Dear colleague,

The time offset for your dry oxidation of the C face of 4H-SiC at 1100 °C follows from one integral over the oxide thickness. A short closed formula bounds that integral from above. The two differ by 587 s in the model below, and taking the bound for the offset itself makes the planned run too short.

## Model and convention

Let $x$ be the oxide thickness, with $x=0$ at $t=0$, and let temperature and oxygen pressure stay fixed. The growth rate is taken as

$$
R(x)=R_0(x)+C\,e^{-x/L},\qquad R_0(x)=\frac{B}{2x+A},
$$

with positive constants $A$, $B$, $C$ and $L$. The first term is the linear-parabolic rate, whose value at $x=0$ is the linear rate constant $B/A$. The second is the excess rate of the thin oxide.

The parameters of this model are assumed: $A=$ 40 nm, $B=$ 1 nm²/s, $C=$ 0.04 nm/s and $L=$ 10 nm. They give $B/A=$ 0.0250 nm/s, so the ratio of the excess rate to the linear rate at $x=0$ is $AC/B=$ 1.60. All times and thicknesses below are results of this model.

The offset $\tau$ is defined by the law that the growth curve approaches at large thickness:

$$
X^2+AX=B\,(t+\tau).
$$

A positive $\tau$ means that the film reaches a large thickness $X$ earlier than the linear-parabolic rate alone would allow.

## Wrong attempt: the bound used as an equality

**The offset and the run time obtained in this section are wrong.**

The time to grow from zero to $X$ is $\int_0^X dx/R$. Without the excess it would be $\int_0^X dx/R_0=(X^2+AX)/B$. The time gained over all thicknesses is therefore

$$
\tau=\int_0^\infty\left[\frac{1}{R_0}-\frac{1}{R}\right]dx
=\int_0^\infty\frac{C\,e^{-x/L}}{R_0R}\,dx .
$$

Now replace $R$ in the denominator by $R_0$:

$$
\tau=\int_0^\infty\frac{C\,e^{-x/L}}{R_0^2}\,dx
=\frac{C}{B^2}\int_0^\infty(2x+A)^2e^{-x/L}\,dx
\qquad\text{(wrong)}.
$$

The integral is elementary, and the attempt ends with

$$
\tau_w=\frac{C}{B^2}\left(A^2L+4AL^2+8L^3\right)
\qquad\text{(wrong as the value of }\tau).
$$

With the assumed parameters, $\tau_w=$ 1600 s. For a target of 80 nm the attempt then prescribes a run of $(X^2+AX)/B-\tau_w=$ 8000 s. This is the wrong answer.

## The symptom

The replacement also fixes what the attempt takes for the time per unit thickness. If $1/R_0-1/R$ is set equal to $C e^{-x/L}/R_0^2$, then $1/R$ has been replaced by

$$
\frac{1}{R_0}-\frac{C\,e^{-x/L}}{R_0^2}
=\frac{2x+A}{B}\left[1-\frac{C(2x+A)}{B}e^{-x/L}\right].
$$

At $x=0$ this is $(A/B)(1-AC/B)$, which is negative when $C>B/A$. Here it equals −24 s/nm, whereas the rate of the model gives $1/R(0)=$ 15.4 s/nm.

The same sign appears in a growth time. Define

$$
P(s)=s^2L+4sL^2+8L^3 .
$$

Integrating the replaced expression from zero to $X$ gives

$$
t_w(X)=\frac{X^2+AX}{B}-\frac{C}{B^2}\left[P(A)-e^{-X/L}P(2X+A)\right].
$$

For the first 5 nm this yields −89.2 s: the film would reach that thickness before the oxidation began. Direct integration of $1/R$ gives 94.1 s.

## The faulty line

The fault is the line that turns $R_0R$ into $R_0^2$. Since

$$
R_0R=R_0^2\left(1+\frac{C\,e^{-x/L}}{R_0}\right),
$$

the line discards a factor greater than one from the denominator. At $x=0$ that factor is $1+AC/B=$ 2.60. Every contribution to the integral is therefore too large. An inequality sign would have been correct there; the equality sign is not.

## Mended derivation

**The integral rule.** Start with any positive continuous rate $R(x)$. Integrating $dt=dx/R$ gives $t(X)=\int_0^X dx/R$. Define an offset at finite thickness by $\tau(X)=(X^2+AX)/B-t(X)$. Because $(X^2+AX)/B=\int_0^X(2x+A)\,dx/B$,

$$
\tau(X)=\int_0^X\left[\frac{2x+A}{B}-\frac{1}{R(x)}\right]dx .
$$

If this integral converges as $X\to\infty$, its limit is the offset:

$$
\boxed{\;\tau=\int_0^\infty\left[\frac{2x+A}{B}-\frac{1}{R(x)}\right]dx\;}
$$

A sufficient condition for convergence is that $|R-R_0|$ falls at least as fast as $x^{-3-\epsilon}$ with some $\epsilon>0$. Then $R/R_0\to1$, and the bracket, which equals $(R-R_0)/(R_0R)$, falls at least as fast as $x^{-1-\epsilon}$, which is integrable at large $x$.

A fall as $x^{-3}$ is not enough. If $R=R_0+K/x^3$ at large $x$ with $K>0$, the bracket approaches $4K/(B^2x)$. Its integral grows logarithmically, and no finite offset exists. The exponential excess satisfies the condition for every $\epsilon$.

**The offset for the exponential excess.** Write

$$
q(x)=\frac{C(2x+A)}{B}e^{-x/L},\qquad
w(x)=\frac{C(2x+A)^2}{B^2}e^{-x/L}.
$$

Here $q$ is the ratio of the excess rate to the linear-parabolic rate at thickness $x$. Since $1/R=(2x+A)/[B(1+q)]$, the rule becomes

$$
\tau=\int_0^\infty\frac{w(x)}{1+q(x)}\,dx .
$$

Numerical integration gives $\tau=$ 1010 s.

**The upper bound.** Because $q>0$, the integrand is smaller than $w$. The integrals $\int_0^\infty x^n e^{-x/L}dx=n!\,L^{n+1}$ then give

$$
\boxed{\;\tau<\tau_w=\frac{C}{B^2}\left(A^2L+4AL^2+8L^3\right)\;}
$$

The formula of the wrong attempt thus returns as a strict upper bound.

**A lower bound.** The Cauchy–Schwarz inequality, applied to $\sqrt{w/(1+q)}$ and $\sqrt{w(1+q)}$, gives

$$
\left(\int_0^\infty w\,dx\right)^2<
\int_0^\infty\frac{w}{1+q}\,dx\;\int_0^\infty w(1+q)\,dx .
$$

The inequality is strict because $q$ is not constant. The first integral on the right is $\tau$, and the second is $\tau_w+M$, with

$$
M=\int_0^\infty wq\,dx
=\frac{C^2}{B^3}\left(\frac{A^3L}{2}+\frac{3(AL)^2}{2}+3AL^3+3L^4\right).
$$

Hence

$$
\frac{\tau_w}{1+M/\tau_w}<\tau<\tau_w .
$$

For the assumed parameters the offset lies between 936 s and 1600 s, in agreement with the numerical integral.

The two-sided bound $\tau_w/(1+M/\tau_w)<\tau<\tau_w$ is plotted against $C$, together with the numerically integrated $\tau$, for fixed $A=$ 40 nm, $B=$ 1 nm²/s and $L=$ 10 nm. The three curves draw together at small $C$. As $C$ rises, $\tau_w$ grows in a straight line and leaves the offset well below it, while the lower bound stays much closer to $\tau$.

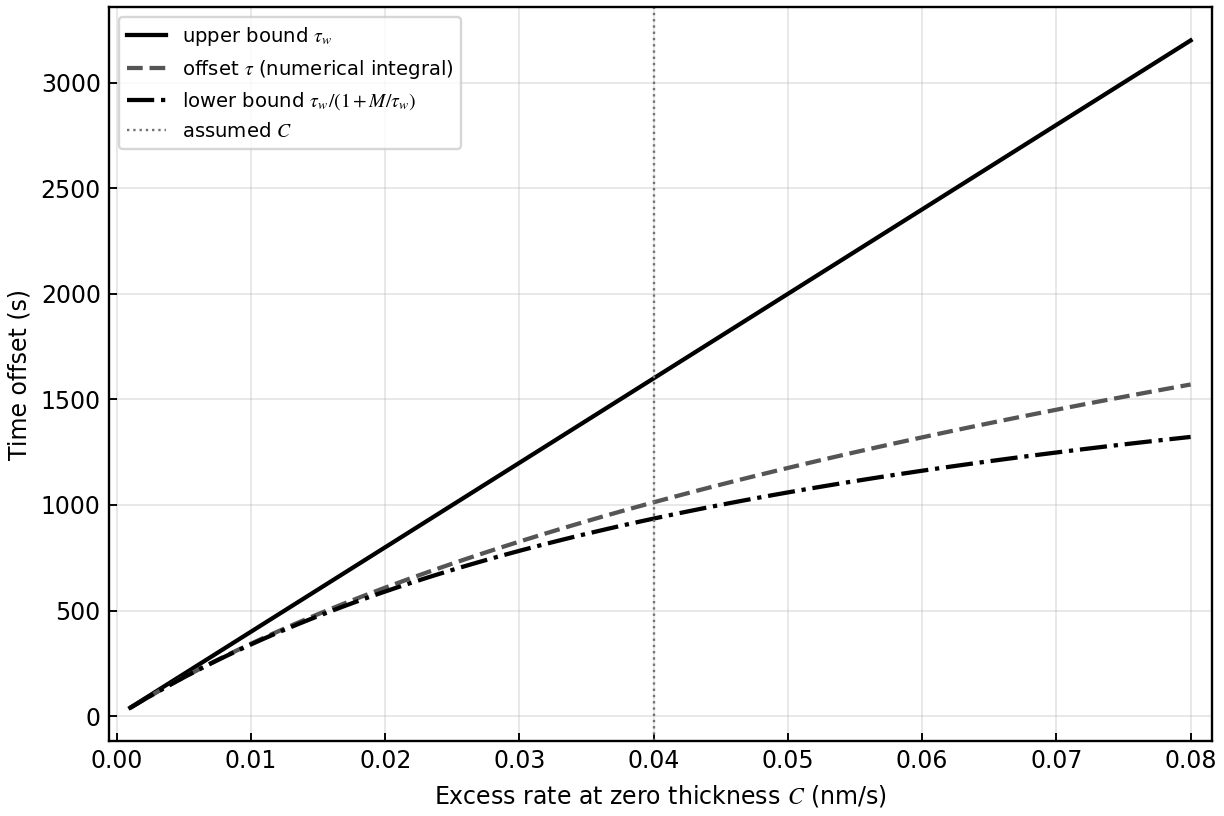

The lower bound also limits the error of the equality: $\tau_w/\tau<1+M/\tau_w$, where

$$
\frac{M}{\tau_w}=\frac{C}{B}\,
\frac{A^3+3LA^2+6AL^2+6L^3}{2\left(A^2+4AL+8L^2\right)} .
$$

This ratio is proportional to $C$. At fixed $A$, $B$ and $L$, $\tau_w/\tau$ therefore tends to one as $C\to0$. It rises with $C$, because $q$ rises with $C$ at every thickness. With the assumed $A$ and $L$:

| $AC/B$ | $\tau_w/\tau$ | upper limit $1+M/\tau_w$ |
|---|---:|---:|
| 0.1 | 1.04 | 1.04 |
| 1 | 1.38 | 1.44 |
| 1.60 | 1.58 | 1.71 |

**The remainder at finite thickness.** The offset accumulated up to $X$ falls short of $\tau$ by the integral of $w/(1+q)$ from $X$ to infinity. Dropping $q$ and shifting the variable by $X$ gives

$$
0<\tau-\tau(X)<\frac{C}{B^2}\,e^{-X/L}P(2X+A).
$$

At 80 nm the right-hand side is 6.55 s. This bounds the timing error made by using the constant offset $\tau$ at your target thickness.

## Size of the error in your run

For the C-face model at 1100 °C and a target of 80 nm, the results are:

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| Offset / s | 1600 | 1010 |
| Run time from the constant-offset law / s | 8000 | 8587 |
| Run time from direct integration of $1/R$ / s | – | 8594 |

The equality overstates the offset by 587 s, or 58.0 % of its mended value. Compared with direct integration, the wrong schedule stops the run 594 s too early.

To express this as thickness, solve the constant-offset law with the mended $\tau$ at the wrong stopping time $t_w$:

$$
X_w=-\frac A2+\sqrt{\frac{A^2}{4}+B\,(t_w+\tau)} .
$$

This gives 77.0 nm, which is 2.98 nm below the target. As a check, direct integration of $1/R$ up to $X_w$ gives a time that exceeds $t_w$ by 8.3 s.

The closed formulas also give a window for the run time without numerical integration. Since $\tau(X)<\tau_w$, the time to reach $X$ is longer than $(X^2+AX)/B-\tau_w$. Combining the lower bound on $\tau$ with the bound on the remainder gives the other end:

$$
\frac{X^2+AX}{B}-\tau_w<t(X)<
\frac{X^2+AX}{B}-\frac{\tau_w}{1+M/\tau_w}
+\frac{C}{B^2}e^{-X/L}P(2X+A).
$$

For 80 nm the window runs from 8000 s to 8671 s. The wrong attempt took its lower end for the run time; the integral rule places the run time inside it, at 8594 s.